Question: How can etch-pit counts give the number of voids per cm³ when the void size is unknown?

I want the volume density of grown-in voids in a nitrogen-doped Czochralski silicon wafer. Suppose that the voids are dense and too small to size under my microscope, but that each one leaves a pit when an etch opens it. I can etch in steps, measure the thickness removed, and count the pits in the same field after each step. That gives me a number per area, and I need a number per volume.

Dividing by the removed depth seems to ignore the voids that the polished surface had already cut, and a large void seems more likely to be hit than a small one. What is the correct relation, and can I get the density without knowing the diameter? How should I fit the counts, and what happens if pits fade or run into each other?

Answer

For spherical defects of diameter D and volume density N_V, removing a depth h exposes N_A = N_V(h + D) defects per unit area. If the marks they leave persist and are counted separately, the slope of count against removal is N_V, whatever the diameter. Sections 1 to 4 derive this relation and the way to fit it. Sections 5 to 7 find the conditions under which the pits of voids stay visible and separate, and section 8 applies the results to a model of your wafer.

1. Premises and conventions

Let z be the depth below the original polished surface, positive into the wafer. The removal h is measured on the face that is counted, so if both faces etch equally, h is half the loss of thickness. The field of view has area A. The symbol n denotes the number of marks found in it, and N_A the expectation value of n/A. A mark is whatever signals a defect after etching, a pit or a flow pattern. It belongs to the field if the centre of its defect projects into the field.

P1. In the crystal, before it was cut, the defect centres formed a homogeneous Poisson process of density N_V. This means that the number of centres in a volume V is a Poisson variable of mean N_V·V, and that the numbers in disjoint volumes are independent. Cutting and polishing place the surface without regard to the defects and do not alter them.

P2. Each defect is a sphere. Its diameter is drawn, independently of its position and of the other defects, from a probability density f(D) with a finite mean ⟨D⟩.

P3. Apart from the marks, the etched surface is the plane z = h. A defect has been exposed if some part of it lies in the layer 0 ≤ z ≤ h through which this plane has passed.

P4. Each exposed defect leaves one mark, which stays visible during all further etching. Nothing else leaves a mark.

P5. The marks do not hide one another, so each is counted separately.

2. Defects of one diameter

A sphere with its centre at depth z_c occupies the depths from z_c − D/2 to z_c + D/2. It meets the layer 0 ≤ z ≤ h when two conditions hold together, and misses it when either fails. Its top must lie no deeper than the final surface, z_c − D/2 ≤ h. Its bottom must lie no higher than the original surface, z_c + D/2 ≥ 0. The centres of the exposed defects therefore fill the range

    −D/2 ≤ z_c ≤ h + D/2.    (1)

Negative values of z_c belong in this range. They describe spheres whose centres lay in the material removed when the wafer was made, and whose lower caps remain in the wafer. By P1 such centres had the same density as all the others.

The range (1) has length h + D. The centres that contribute to the field thus lie in a prism of volume A(h + D), which by P1 holds on average N_V·A(h + D) of them. By P4 and P5 each gives one counted mark. Dividing by A gives

    N_A = N_V(h + D).    (2)

To see what the two terms mean, label each sphere by the depth of its top, t = z_c − D/2. This shifts all the centres by the same distance, so the tops also have density N_V, and (1) becomes −D ≤ t ≤ h. The spheres with −D ≤ t ≤ 0 were already cut by the polished surface, and they number N_V·D per area. The spheres with 0 < t ≤ h were buried at first and have been reached by the etch, and they number N_V·h per area. The diameter is absent from the second term because a sphere has one top, however large it is, and the moving plane crosses that top once.

Persistence is what makes the count grow. The spheres cut by the plane z = h itself have h − D ≤ t ≤ h, an interval of length D wherever the plane stands. If a mark vanished as soon as the plane had passed its defect, the mean count would stay at N_V·D per area, and N_V could not be separated from D.

3. A spread of diameters, and the slope

By P2 the defects with diameters between D and D + dD have the volume density N_V·f(D) dD. Equation (2) holds for each such class, and the mean counts of the classes add:

    N_A = N_V ∫ (h + D) f(D) dD = N_V(h + ⟨D⟩).    (3)

The integral runs over all positive D, and the last step uses ∫ f dD = 1 and ∫ D f dD = ⟨D⟩.

Your expectation that large voids are favoured is correct for the polished surface. A class contributes N_V·D·f(D) dD to the initially cut defects, so their diameters have the probability density D·f(D)/⟨D⟩, which is weighted towards large sizes. The same class contributes N_V·h·f(D) dD to the defects reached by the etch, so their diameters have the unweighted density f(D).

All the dependence on size in (3) sits in a term that does not change with h. Differentiating, or subtracting the values at two removals h₁ and h₂, eliminates it:

    N_V = dN_A/dh = [N_A(h₂) − N_A(h₁)]/(h₂ − h₁).    (4)

This is the relation you need. It contains neither the mean diameter nor the form of the size distribution.

The spherical shape entered (1) through the distance between the highest and the lowest point of the defect. For any connected defect the same argument holds with D read as its extent along the surface normal. Equations (3) and (4) therefore hold for faceted voids too, with ⟨D⟩ the mean of that extent.

If the density of centres is a function N(z) of depth, the mean count per area for one diameter is the integral of N(z) over the range (1). Its derivative with respect to h is N(h + D/2), so the slope then measures the local density half a diameter below the current surface. In what follows the density is uniform, as in P1.

4. Fitting counts from one field

Let the same field be counted after removals h₁ < h₂ < … < h_K, with results n₁, n₂, …, n_K, and take the area and the removals as known. These counts are not independent, because each contains all the marks of the earlier ones. For j < k, write n_k as n_j plus the marks added in between. The added marks come from other defects and are independent of n_j, so the covariance of n_j and n_k equals the variance of n_j. A fit that assumes independent points would leave this covariance out.

Work instead with the increments m_k = n_k − n_(k−1) and the steps Δ_k = h_k − h_(k−1), for k = 2, …, K. The increment m_k counts the defects whose tops lie between h_(k−1) and h_k, and n₁ counts the exposed defects whose tops lie no deeper than h₁. These are disjoint classes of defects. By the marking theorem for Poisson processes, which applies because the diameters are assigned independently, their numbers are independent Poisson variables. Their means follow from (3):

    μ₁ = A·N_V(h₁ + ⟨D⟩),    μ_k = A·N_V·Δ_k for k ≥ 2.    (5)

Since ⟨D⟩ is unknown, treat μ₁ as a free parameter. A Poisson variable of mean μ takes the value m with probability μ^m·exp(−μ)/m!, so the logarithm of the likelihood is, apart from terms without parameters,

    ln L = n₁ ln μ₁ − μ₁ + Σ [m_k ln(A·N_V·Δ_k) − A·N_V·Δ_k],

where the sum runs from k = 2 to K. Define

    M = Σ m_k = n_K − n₁,    H = Σ Δ_k = h_K − h₁.

The derivative of ln L with respect to N_V is then M/N_V − A·H. For M > 0 the second derivative, −M/N_V², is negative, so the zero of the first derivative is the maximum. The maximum-likelihood estimate, marked by a hat, is

    N̂_V = M/(A·H) = (n_K − n₁)/[A(h_K − h₁)].    (6)

It is the slope of the chord through the first and last points: the number of new marks divided by the volume removed between those two counts.

As a sum of independent Poisson variables, M is a Poisson variable, with mean and variance both equal to A·N_V·H. The mean of (6) is therefore N_V, so the estimate is unbiased, and its variance is N_V/(A·H). Its relative standard deviation is

    σ_N/N_V = 1/√(A·N_V·H), estimated by 1/√M.    (7)

The intermediate counts drop out of (6), but they test whether the points lie on a straight line. Independent Poisson variables with a given sum are multinomially distributed. For given M, the increment m_k therefore has mean M·p_k and variance M·p_k(1 − p_k), with p_k = Δ_k/H. Form the sum

    χ² = Σ (m_k − M·p_k)²/(M·p_k).    (8)

Each term has the mean 1 − p_k. There are K − 1 terms and the p_k add up to 1, so under the premises χ² has the mean K − 2.

Now write the fitted line as N_A = N_V(h + b), where (3) predicts b = ⟨D⟩. The likelihood is largest at μ₁ = n₁, which gives the estimate b̂ = n₁/(A·N̂_V) − h₁. The variables n₁ and M are independent, with variances estimated by n₁ and M. The derivatives of b̂ with respect to them are H/M and −H·n₁/M². Propagating the variances to first order gives

    b̂ = H·n₁/M − h₁,    σ_b = (H·n₁/M)·√(1/n₁ + 1/M).    (9)

The intercept resolves the mean diameter when σ_b is small compared with ⟨D⟩, whereas (7) places no such demand on the slope. A common offset in all the removal readings cancels from H and leaves (6) unchanged, but it shifts b̂ by its full amount. Likewise, a fixed number of spurious marks present in every count cancels from M but raises n₁, and with it b̂.

5. The pit left by a void

To examine P4, take a model of the etch. Assume that it is isotropic, so that every point of the wetted solid surface recedes along its normal at the same speed. Assume also that a void fills with etchant as soon as it is opened, and treat each void as if it were alone. While the flat surface recedes by a distance u, the etchant then takes over all points within a distance u of the region it occupied before. From here on the voids have a single diameter D, unless stated otherwise.

A buried void with its top at depth t is opened when h = t. At that moment the etchant occupies the half-space z < t and the sphere of radius D/2 centred at depth t + D/2. After a further removal u = h − t, the half-space has advanced to z = t + u. The sphere has grown to the radius D/2 + u about the same centre. The pit is the part of this larger sphere that lies below the plane.

The bottom of the pit is at depth (t + D/2) + (D/2 + u) = t + u + D. It lies a distance D below the plane for every u, so the pit keeps its depth as etching continues.

The plane lies a signed distance u − D/2 below the centre of the sphere. By Pythagoras' theorem the radius a of the rim obeys

    a² = (u + D/2)² − (u − D/2)² = 2Du.    (10)

The pit thus widens as √u, and a void that is too small to see can grow into a visible pit.

Let θ be the angle between the pit wall at the rim and the flat surface. It equals the angle between the radius drawn to the rim and the z axis, so cos θ = (u − D/2)/(u + D/2). The identity tan²(θ/2) = (1 − cos θ)/(1 + cos θ) gives

    tan²(θ/2) = D/(2u).    (11)

The wall becomes flatter as the pit widens. In this model the pit persists as a shape, and whether it persists as a countable mark depends on what the microscope can detect.

A void cut by the polished surface starts as a hollow of some depth p between 0 and D, with its centre at z_c = p − D/2. After a removal h its sphere has the radius D/2 + h, and the plane lies h − z_c below the centre. Its rim therefore obeys

    a² = (h + D/2)² − (h − p + D/2)² = p(D + 2h − p).

The difference between 2Dh and this expression is (D − p)(2h − p), which is not negative when h ≥ D/2. The voids opened by the etch have u ≤ h in (10). Hence, for h ≥ D/2, no pit of either kind has a rim radius greater than √(2Dh).

6. Pits that appear late or fade

Replace the visibility required in P4 by a detection rule: a pit is seen when its rim radius is at least a_min and its wall angle is at least θ_min. By (10) and (11), a void opened by the etch is then visible for u_min ≤ u ≤ u_max, where

    u_min = a_min²/(2D),    u_max = D/[2 tan²(θ_min/2)].    (12)

Take u_min < u_max. At removal h, the voids opened by the etch have values of u = h − t spread uniformly between 0 and h, with N_V of them per unit area and unit interval of u. The visible ones per area number N_V times the length of that part of the interval which lies between u_min and u_max. This number is zero for h < u_min. It is N_V(h − u_min) for h between u_min and u_max. For h > u_max it stays at N_V(u_max − u_min), because old pits then fade as fast as new ones appear.

The initially cut voids add a visible number per area that lies between 0 and N_V·D. Write it as N_V·δ(h). In the middle range the mean count per area is then

    N_A = N_V[h − u_min + δ(h)],    0 ≤ δ(h) ≤ D.    (13)

The delay u_min displaces the line without tilting it. The offset b of section 4 becomes δ − u_min, which lies between −u_min and D − u_min. It is negative when u_min > D, and so cannot be read as a diameter.

Between h₁ and h_K the term δ changes by at most D. The chord slope of (13) therefore differs from N_V by a fraction of at most D/H. The buried voids that become visible in one step are those with tops between h_(k−1) − u_min and h_k − u_min. These layers are still disjoint and still have the thicknesses Δ_k, so the statistics of section 4 carry over to these voids unchanged.

Equation (13) covers the whole series of counts if u_min ≤ h₁ and h_K ≤ u_max. By (12) these two conditions read

    D ≥ a_min²/(2h₁)    and    D ≥ 2h_K·tan²(θ_min/2).    (14)

Both are lower limits on the diameter. To use the slope you need to know that the voids exceed these limits, and you do not need their actual size. With a spread of diameters, the argument applies to each class that satisfies (14).

7. Pits that merge

Now relax P5. Suppose that two marks can merge when their centres are closer than a distance s, and that a connected group of merged marks is counted as one. Start from separate marks and join the merging pairs one at a time. Each link either unites two groups or falls within an existing group, so it lowers the count by at most one. The number of lost counts is therefore no greater than the number of pairs closer than s.

By P1 and P2, the projected centres of the exposed defects form a Poisson process in the plane, with the density N_A of (2). In a Poisson process the other points around a given point have the same density as everywhere else (Slivnyak's theorem). Each mark thus has on average πs²·N_A neighbours within the distance s. Multiplying by N_A counts every pair twice, so there are πs²·N_A²/2 close pairs per unit area. If some marks are invisible, the visible pairs are a subset of these, and the bound still holds.

Let two pits merge when their rims overlap. By section 5 no rim radius exceeds √(2Dh), so we may take s = 2√(2Dh), or s² = 8Dh. The mean number Λ of counts lost per area then obeys

    0 ≤ Λ(h) ≤ 4π·N_V²·D·h(h + D)².    (15)

The upper limit grows with h. Provided that h₁ ≥ D/2, both Λ(h₁) and Λ(h_K) lie between zero and the limit at h_K, and so does the magnitude of their difference. Dividing that limit by N_V·H bounds the fractional change of the chord slope. Adding the term D/H from section 6, the relative bias of (6) has a magnitude of at most

    B = D/H + 4π·N_V·D·h_K(h_K + D)²/H.    (16)

The first term comes from the initially cut voids and the second from merging. The area A does not appear in (16), while the scatter (7) falls as 1/√A. Enlarging the field therefore improves the precision without raising the bound on the bias. Etching deeper also reduces the scatter, but for h_K much larger than h₁ and D it raises the merging term in proportion to h_K².

8. Numerical illustration

Take a model of a nitrogen-doped Czochralski wafer with small, dense voids of an assumed diameter D = 50 nm, etched isotropically. Assume the detection limits a_min = 0.2 µm and θ_min = 0.03 rad. The following made-up readings refer to one field of area A = 1 mm², and all the results below belong to this model.

    h₁ = 2 µm:  n₁ = 194
    h₂ = 4 µm:  n₂ = 420,  increment 226
    h₃ = 6 µm:  n₃ = 667,  increment 247
    h₄ = 8 µm:  n₄ = 888,  increment 221
    h₅ = 10 µm:  n₅ = 1130,  increment 242

Between the first and the last count, M = 936 new pits appear over a removal of H = 8 µm. Equation (6), which uses neither the diameter nor the detection limits, gives

    N̂_V = 1.17 × 10⁸ cm⁻³.

By (7) the standard deviation is 3.8 × 10⁶ cm⁻³, or 3.3 %. The four increments give χ² = 2.0 in (8). This is below the mean of 3 expected for five counts, so the readings are consistent with a straight line.

With this density and the assumed diameter, (2) gives a mean of 1176 exposed voids in the field at the last step. Of these, a mean of 5.8 were cut by the polished surface. By (10) the widest pits then have a rim diameter of 2.0 µm, although they are no deeper than 50 nm.

The visibility limits (12) are u_min = 0.40 µm and u_max = 111 µm. All five removals lie between them, so (13) applies. On average 47 opened voids in the field are still too narrow to see at each count, and this number cancels from the slope. It does not cancel from a single count: n₁/(A·h₁) gives 9.7 × 10⁷ cm⁻³, which is 17 % below the slope estimate.

Equation (9) gives b̂ = −0.34 µm with σ_b = 0.13 µm. Within one standard deviation this agrees with the range from −0.40 µm to −0.35 µm that follows from (13). The intercept is negative, so it cannot be read directly as a diameter.

The five readings, plotted per area against the removal, follow a straight line of slope N̂_V = 1.17 × 10⁸ cm⁻³. The two lines above this fit show (2) at the same density, with every pit visible, for the assumed D = 50 nm and for much larger voids with D = 1 µm. A larger diameter raises the line and the late appearance of pits lowers it, but neither changes the slope.

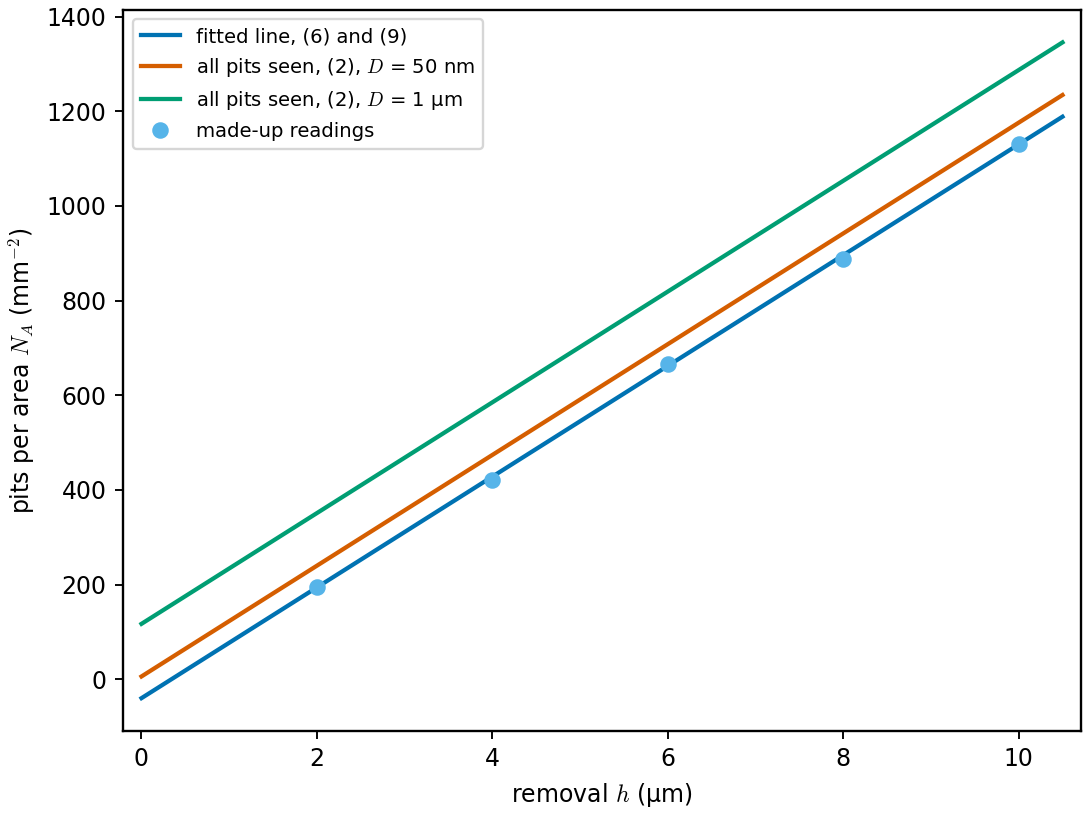

With N̂_V inserted in (16), the initially cut voids contribute at most 0.62 % to the bias and merging at most 0.93 %. Their sum, B = 1.6 %, is smaller than the counting scatter.

Finally, let the assumed diameter vary. The two conditions (14) require D ≥ 10 nm and D ≥ 4.5 nm, of which the first is the stricter. The bound B grows with D and reaches the counting scatter at D = 100 nm. For any void diameter between 10 nm and 100 nm, these etch steps therefore satisfy (14), and at the density N̂_V the bound (16) on the bias is no larger than the counting scatter of 3.3 %.